Dear colleague,

I derive here how the Hamaker constant of two like dielectrics across a liquid scales with contrast, temperature, absorption frequency and distance. Take two half-spaces of medium 1, separated by a planar gap of width $D$ filled with medium 3. Both media are homogeneous, isotropic, nonmagnetic continua without free charges, have local permittivities, and are in equilibrium at temperature $T$. Permittivities are relative to vacuum, and $k$ is Boltzmann's constant. The Hamaker constant $A\equiv A_{131}$ is defined by writing the interaction free energy per unit area as $G=-A/(12\pi D^2)$, so that a positive, constant $A$ means attraction.

\section*{Premises and dimensional analysis}

Without retardation ($c\to\infty$) the Lifshitz formula reads
\begin{equation}
G=\frac{kT}{2\pi}{\sum_{m\ge0}}'\int_0^\infty q\,dq\,\ln\left(1-\Delta_m^2e^{-2qD}\right),\qquad
\Delta_m=\frac{\varepsilon_1(i\xi_m)-\varepsilon_3(i\xi_m)}{\varepsilon_1(i\xi_m)+\varepsilon_3(i\xi_m)}.
\label{lif}
\end{equation}
Here $q$ is the wave number along the surfaces, $\xi_m=2\pi mkT/\hbar$ are the Matsubara frequencies, and the prime halves the term $m=0$. Expanding the logarithm and using $\int_0^\infty q\,e^{-2sqD}dq=1/(2sD)^2$ gives
\begin{equation}
A=\frac32kT{\sum_{m\ge0}}'\mathrm{Li}_3(\Delta_m^2),\qquad \mathrm{Li}_3(z)=\sum_{s\ge1}\frac{z^s}{s^3}.
\label{sum}
\end{equation}

The static contrast $\Delta_0$ is formed from the static permittivities $\varepsilon_1(0)$ and $\varepsilon_3(0)$. For $m\ge1$ I assume that every polarisation slower than the electronic one has dropped out, and that each medium is one undamped oscillator with refractive index $n_j>1$ and a common frequency $\omega_e=2\pi\nu_e$:
\begin{equation}
\varepsilon_j(i\xi)=1+\frac{n_j^2-1}{1+\xi^2/\omega_e^2}.
\label{osc}
\end{equation}
These parameters are held fixed when $T$ varies. With
\begin{equation}
N^2=\frac{n_1^2+n_3^2}{2},\qquad \delta=\frac{n_1^2-n_3^2}{n_1^2+n_3^2},\qquad \Omega=N\omega_e,\qquad t=\frac{\xi}{\Omega},
\end{equation}
the contrast at nonzero frequency becomes $\Delta(t)=\delta/(1+t^2)$.

The problem therefore contains two energies, $kT$ and $\hbar\Omega$. No length can be built from them, so $A$ is independent of $D$, and $A/\hbar\Omega$ is a function of $\Delta_0$, $\delta$ and the ratio of the energies. Restoring $c$ supplies a length $\ell$ and one more ratio, which I define together with the first:
\begin{equation}
y=\frac{\hbar\Omega}{2kT},\qquad \ell=\frac{c}{2N\Omega},\qquad \rho=\frac{D}{\ell}.
\end{equation}
The Matsubara frequencies then lie at $t_m=\pi m/y$.

For $y\gg1$ they are dense on the scale of $\Delta(t)$, and $kT\sum_{m\ge1}$ can be replaced by $(\hbar\Omega/2\pi)\int_0^\infty dt$. Keeping the term $s=1$ of Eq.~(\ref{sum}) and using $\int_0^\infty dt/(1+t^2)^2=\pi/4$ gives $A\simeq A_0+A_e$, with $A_0=\frac34kT\Delta_0^2$ and $A_e=\frac3{16}\hbar\Omega\delta^2$. In the original variables this is the Tabor--Winterton formula,
\begin{equation}
A_{\rm TW}=\frac34kT\left[\frac{\varepsilon_1(0)-\varepsilon_3(0)}{\varepsilon_1(0)+\varepsilon_3(0)}\right]^2
+\frac{3h\nu_e}{16\sqrt2}\,\frac{(n_1^2-n_3^2)^2}{(n_1^2+n_3^2)^{3/2}}.
\label{tw}
\end{equation}
It rests on lowest order in the contrasts, $y\gg1$, a common $\omega_e$ and $\rho\ll1$. I relax these four premises in turn.

\section*{Contrast}

Keeping all $s$ multiplies $A_0$ by $\mathrm{Li}_3(\Delta_0^2)/\Delta_0^2=1+\Delta_0^2/8+\dots$, which rises to $\zeta(3)=1.202$ at $\Delta_0^2=1$. For $\varepsilon_1(0)\gg\varepsilon_3(0)$ we have $\Delta_0^2\simeq1-4\varepsilon_3(0)/\varepsilon_1(0)$, and the slope of $\mathrm{Li}_3$ at unit argument is $\pi^2/6$. The static term thus saturates as
\begin{equation}
\frac34kT\,\mathrm{Li}_3(\Delta_0^2)\simeq\frac34kT\left[\zeta(3)-\frac{2\pi^2}{3}\frac{\varepsilon_3(0)}{\varepsilon_1(0)}\right].
\end{equation}

In the electronic term, order $s$ requires the beta integral $\int_0^\infty dt/(1+t^2)^{2s}=\frac\pi2\binom{4s-2}{2s-1}4^{1-2s}$. Hence $A_e$ is multiplied by
\begin{equation}
C(\delta)=\sum_{s\ge1}\binom{4s-2}{2s-1}\frac{2\,\delta^{2s-2}}{4^{2s-1}s^3}=1+\frac{5}{64}\delta^2+\frac{7}{384}\delta^4+\dots
\label{C}
\end{equation}
All coefficients are positive, so $C$ lies between $1$ and $C(1)=1.110$. Whatever the contrasts, the higher orders change neither term by more than a factor $\zeta(3)$.

The dependence of $A_e$ itself on the indices has two regimes. With $\eta=n_1-n_3$ and $\bar n=(n_1+n_3)/2$, we have $n_1^2-n_3^2=2\bar n\eta$ and $n_1^2+n_3^2=2\bar n^2+\eta^2/2$. Expanding in $\eta/\bar n$, or in $n_3/n_1$ for the opposite limit, gives
\begin{equation}
A_e\simeq\frac{3\hbar\omega_e\eta^2}{16\bar n}\left(1-\frac{3\eta^2}{8\bar n^2}\right),\qquad |\eta|\ll\bar n,
\end{equation}
\begin{equation}
A_e\simeq\frac{3\hbar\omega_en_1}{16\sqrt2}\left(1-\frac{7n_3^2}{2n_1^2}\right),\qquad n_1\gg n_3.
\end{equation}
The quadratic and linear leading terms cross where $b=n_1/n_3>1$ satisfies $2\sqrt2\,(b-1)^2=b(b+1)$, that is, at $b=3.15$. At any contrast, differentiation of Eq.~(\ref{tw}) gives
\begin{equation}
\frac{\partial\ln A_e}{\partial\ln n_1}=(1+\delta)\left(\frac2\delta-\frac32\right),
\label{sens}
\end{equation}
so a small relative error in your value of $n_1$ is amplified by about $2/|\delta|$ near index matching.

\section*{Temperature}

At order $s=1$ the frequency sum can be done in closed form. Differentiate $\sum_{m=-\infty}^{\infty}(m^2+a^2)^{-1}=(\pi/a)\coth\pi a$ with respect to $a$ and set $a=y/\pi$, to obtain
\begin{equation}
\sum_{m\ge1}\frac{1}{(1+t_m^2)^2}=\frac y4\coth y+\frac{y^2}{4\sinh^2y}-\frac12.
\end{equation}
To second order in the contrasts and at any temperature, therefore,
\begin{equation}
A=\frac34kT\left(\Delta_0^2-\delta^2\right)+A_e\left(\coth y+\frac{y}{\sinh^2y}\right).
\label{allT}
\end{equation}

For $y\gg1$ the last bracket is $1+(2+4y)e^{-2y}+\dots$. The leading thermal correction to Eq.~(\ref{tw}) is then $-\frac34kT\delta^2=-2A_e/y$. It arises because the integral over $t$ already contains a half-weighted zero-frequency term with contrast $\delta$, which must be removed when $A_0$ is added.

The same subtraction holds to all orders in contrast. Poisson's summation formula expresses the primed sum of an even function through its integral and its Fourier transform at nonzero multiples of $2y$. The function $\mathrm{Li}_3[\delta^2/(1+t^2)^2]$ is analytic for $|\mathrm{Im}\,t|<\sqrt{1-|\delta|}$, so those Fourier terms are exponentially small when $y\sqrt{1-|\delta|}\gg1$. Dropping them leaves
\begin{equation}
A=\frac34kT\left[\mathrm{Li}_3(\Delta_0^2)-\mathrm{Li}_3(\delta^2)\right]+C(\delta)A_e.
\label{best}
\end{equation}

For $y\ll1$, expansion of Eq.~(\ref{allT}) gives instead
\begin{equation}
A=\frac34kT\left[\Delta_0^2+\frac{\delta^2y^4}{45}\left(1-\frac{4y^2}{21}+\dots\right)\right].
\end{equation}
The electronic part now falls as $T^{-3}$, and the leading term contains no $\hbar$.

Two crossover temperatures follow:
\begin{equation}
kT_q=\frac{\hbar\Omega}{2\pi},\qquad kT_\times=\frac{\hbar\Omega\,\delta^2}{4\Delta_0^2}.
\end{equation}
At $T_q$ the first Matsubara frequency reaches $\Omega$, which separates the two expansions. At $T_\times$ the terms $A_0$ and $A_e$ are equal; there $y=2\Delta_0^2/\delta^2$, so this crossover lies within the range of Eq.~(\ref{tw}) if $\delta^2\ll\Delta_0^2$. At fixed temperature the same condition says that $A_0$ exceeds $A_e$ for $|\delta|<\delta_\times=|\Delta_0|\sqrt{2/y}$.

The closed frequency sum in Eq.~(\ref{allT}) joins the two expansions, as the figure shows for the electronic part $A-A_0$, in units of $A_e$, against $T/T_q=\pi/y$ at fixed $\Omega$ and $\delta$. To second order in the contrasts this curve is the same for all media: it leaves the Tabor--Winterton value as $1-2/y$, has dropped to 0.39 at $T_q$, and then approaches the $T^{-3}$ law.

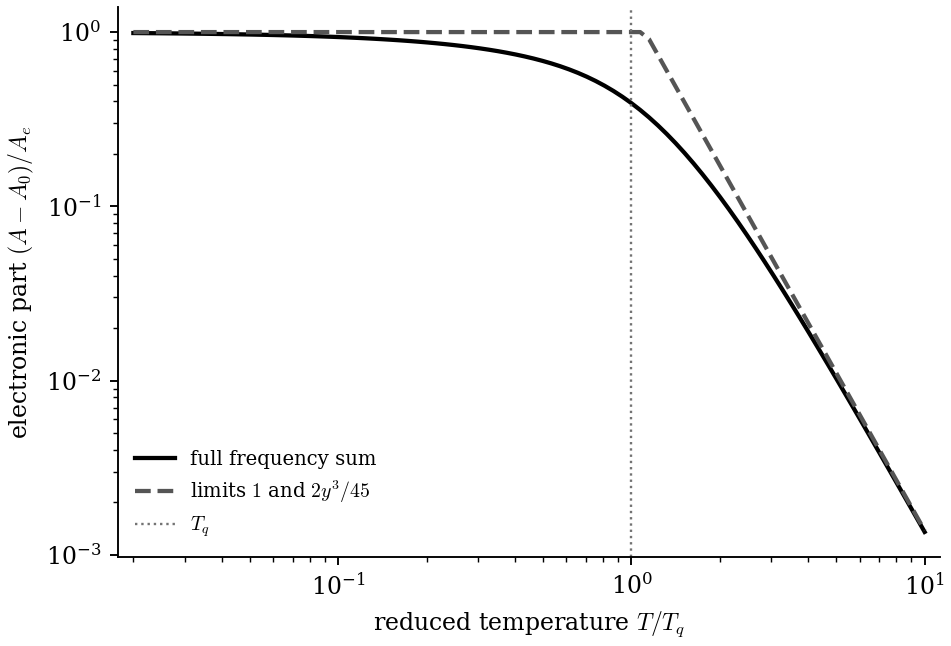

\section*{Unequal absorption frequencies}

Give media 1 and 3 the frequencies $\omega_e(1+\mu/2)$ and $\omega_e(1-\mu/2)$ in Eq.~(\ref{osc}). To first order in $\delta$ and $\mu$ at fixed $N$,
\begin{equation}
\Delta(t)=\frac{1}{1+t^2}\left[\delta+\mu\,\frac{(N^2-1)t^2}{1+N^2t^2}\right].
\end{equation}
Squaring and integrating by partial fractions, for $y\gg1$, replaces $A_e$ by
\begin{equation}
\frac3{16}\hbar\Omega\left[\delta^2+2\delta\mu\,\frac{N-1}{N+1}+\mu^2\frac{(N-1)^2}{N(N+1)}\right].
\label{mis}
\end{equation}
For $|\mu|\ll|\delta|$ the relative correction is $2(N-1)\mu/[(N+1)\delta]$. The last term overtakes the first at $|\mu|=|\delta|\sqrt{N(N+1)}/(N-1)$. Matching the refractive indices thus leaves an electronic attraction of order $\mu^2$ unless the frequencies match too.

\section*{Distance}

At finite $c$, Lifshitz theory replaces the logarithm in Eq.~(\ref{lif}) by the sum of $\ln(1-r^2e^{-2\kappa_3D})$ over two polarisations, with $\kappa_j^2=q^2+\varepsilon_j\xi^2/c^2$ and
\begin{equation}
r_{\rm TM}=\frac{\varepsilon_1\kappa_3-\varepsilon_3\kappa_1}{\varepsilon_1\kappa_3+\varepsilon_3\kappa_1},\qquad
r_{\rm TE}=\frac{\kappa_3-\kappa_1}{\kappa_3+\kappa_1}.
\end{equation}
At $\xi=0$ these reduce to $\Delta_0$ and zero, so the static term is unchanged. For $m\ge1$ I set $\mu=0$ and work to lowest order in $\delta$, expanding about the mean permittivity $\bar\varepsilon=N^2(1+t^2)/(1+N^2t^2)$ and its decay constant $\kappa$. Define $u=2\kappa D$ and
\begin{equation}
x=\frac{2\xi D\sqrt{\bar\varepsilon}}{c}=\rho\,w(t),\qquad w(t)=t\sqrt{\frac{1+t^2}{1+N^2t^2}}.
\end{equation}
Then $r_{\rm TE}=-\Delta x^2/(2u^2)$, $r_{\rm TM}=\Delta[1-x^2/(2u^2)]$ and $q\,dq=u\,du/(4D^2)$. Each $\Delta_m^2$ acquires the factor
\begin{equation}
g(x)=\int_x^\infty u\,e^{-u}\left(1-\frac{x^2}{u^2}+\frac{x^4}{2u^4}\right)du
=(1+x)e^{-x}-x^2E_1(x)+\frac{x^2}{2}E_3(x),
\label{g}
\end{equation}
where $E_p(x)=\int_1^\infty v^{-p}e^{-xv}dv$. If $y\gg1$ and $x\ll1$ at the first Matsubara frequency, the sum again becomes an integral, and the electronic term is $R(\rho)A_e$ with
\begin{equation}
R(\rho)=\frac4\pi\int_0^\infty\frac{g(\rho\,w(t))}{(1+t^2)^2}\,dt.
\label{R}
\end{equation}

For small $x$, Eq.~(\ref{g}) gives $g\simeq1-x^2[\ln(1/x)-\gamma+\frac14]$, with $\gamma$ Euler's constant. Since $\int_0^\infty w^2dt/(1+t^2)^2=\pi/[2N(N+1)]$,
\begin{equation}
R=1-\frac{2\rho^2}{N(N+1)}\ln\frac1\rho+O(\rho^2),\qquad \rho\ll1.
\end{equation}

For large $\rho$ the factor $g$ confines the integral to small $t$, where $dt/(1+t^2)^2=[1+\frac12(3N^2-7)w^2+\dots]\,dw$. Exchanging the order of integration in Eq.~(\ref{g}) gives the moments $\int_0^\infty g\,dx=23/15$ and $\int_0^\infty x^2g\,dx=172/35$. Therefore
\begin{equation}
R=\frac{92}{15\pi\rho}\left[1+\frac{258}{161}\,\frac{3N^2-7}{\rho^2}+\dots\right],\qquad \rho\gg1.
\end{equation}
The leading term is $RA_e=23\hbar c\,\delta^2/(40\pi ND)$, which is independent of $\omega_e$ and contributes to $G$ as $D^{-3}$.

Three crossover lengths follow:
\begin{equation}
D_r=\frac{92\,\ell}{15\pi},\qquad D_0=D_r\frac{A_e}{A_0},\qquad D_T=\frac{\ell}{w(\pi/y)}\simeq\frac{\hbar c}{4\pi NkT}.
\end{equation}
At $D_r$ the two asymptotes of $R$ meet. At $D_0$ the retarded asymptote has fallen to $A_0$, a crossover that applies if $D_0$ lies between $D_r$ and $D_T$. At $D_T$ the first Matsubara frequency reaches $x=1$, which ends the range of Eq.~(\ref{R}). For $D\gg D_T$ the term $m=1$ leads the electronic sum. Replacing its exponent $2\kappa_3D=\sqrt{u^2-\Delta x^2}$ by $u$, as in Eq.~(\ref{g}), requires $|\delta|D/D_T\ll1$. For $1\ll D/D_T\ll1/|\delta|$, the asymptote $g\simeq\frac12xe^{-x}$ makes this term $\frac34kT\delta^2(D/D_T)e^{-D/D_T}$. Since every term with $m\ge1$ decays exponentially, for $\Delta_0\ne0$ the free energy returns at large $D$ to a $D^{-2}$ law, with the static term as its coefficient.

\section*{Numbers for an oxide across a nonpolar liquid}

As a stand-in for alumina across cyclohexane, I take a model oxide of the gate-dielectric kind and a model nonpolar liquid at $T=300$~K. The assumed parameters are $\varepsilon_1(0)=10$, $n_1=1.75$, $\varepsilon_3(0)=2$, $n_3=1.4$ and $h\nu_e=12$~eV. The results below belong to this model, not to the real materials.

These inputs give $N=1.58$, $\hbar\Omega=19.0$~eV, $\Delta_0=0.667$, $\delta=0.220$ and $y=368$. Equation~(\ref{tw}) yields $A_{\rm TW}=28.9$~zJ, or $6.98\,kT$, of which the static term supplies 4.8 percent. Equation~(\ref{best}) adds three corrections:

\begin{center}
\begin{tabular}{lr}
Contribution & Energy (meV)\\ \hline
Static term $A_0$ & $8.62$\\
Electronic term $A_e$ & $171.81$\\
Higher static orders, $\frac34kT\,\mathrm{Li}_3(\Delta_0^2)-A_0$ & $+0.56$\\
Higher electronic orders, $(C-1)A_e$ & $+0.65$\\
Thermal subtraction, $-\frac34kT\,\mathrm{Li}_3(\delta^2)$ & $-0.94$\\ \hline
Nonretarded $A$ & $180.70$
\end{tabular}
\end{center}

Each correction is below one percent of $A_{\rm TW}$, and their sum is 0.15 percent of it. By comparison, Eq.~(\ref{sens}) gives a change of 9.3 percent in $A_e$ per percent in $n_1$. Equation~(\ref{mis}) gives, at leading order in $\delta$, 2.1 percent per percent of frequency mismatch.

The ratio $n_1/n_3=1.25$ puts the model on the quadratic side of the index crossover. Its temperature scales are $T_\times=19.9\,T$ and $T_q=117\,T$, so it is in the low-temperature regime with the electronic term dominant. For the static term to take over at short distance, you would have to reduce $|\delta|$ below $\delta_\times=0.0492$ at fixed $\Omega$ and $\Delta_0$.

The lengths are $\ell=3.27$~nm, $D_r=6.39$~nm, $D_0=127$~nm and $D_T=383$~nm, in the order required for the crossover at $D_0$. Numerical integration of Eq.~(\ref{R}) gives, to lowest order in $\delta$:

\begin{center}
\begin{tabular}{rrrr}
$D$ (nm) & $\rho$ & $R$ & $RA_e$ (meV)\\ \hline
1 & 0.305 & 0.955 & 164\\
3 & 0.916 & 0.827 & 142\\
10 & 3.05 & 0.509 & 87.4\\
30 & 9.16 & 0.210 & 36.1
\end{tabular}
\end{center}

At this order, already at 1~nm, retardation lowers the electronic term by 7.7~meV, more than the magnitudes of the three nonretarded corrections added together. 

With best regards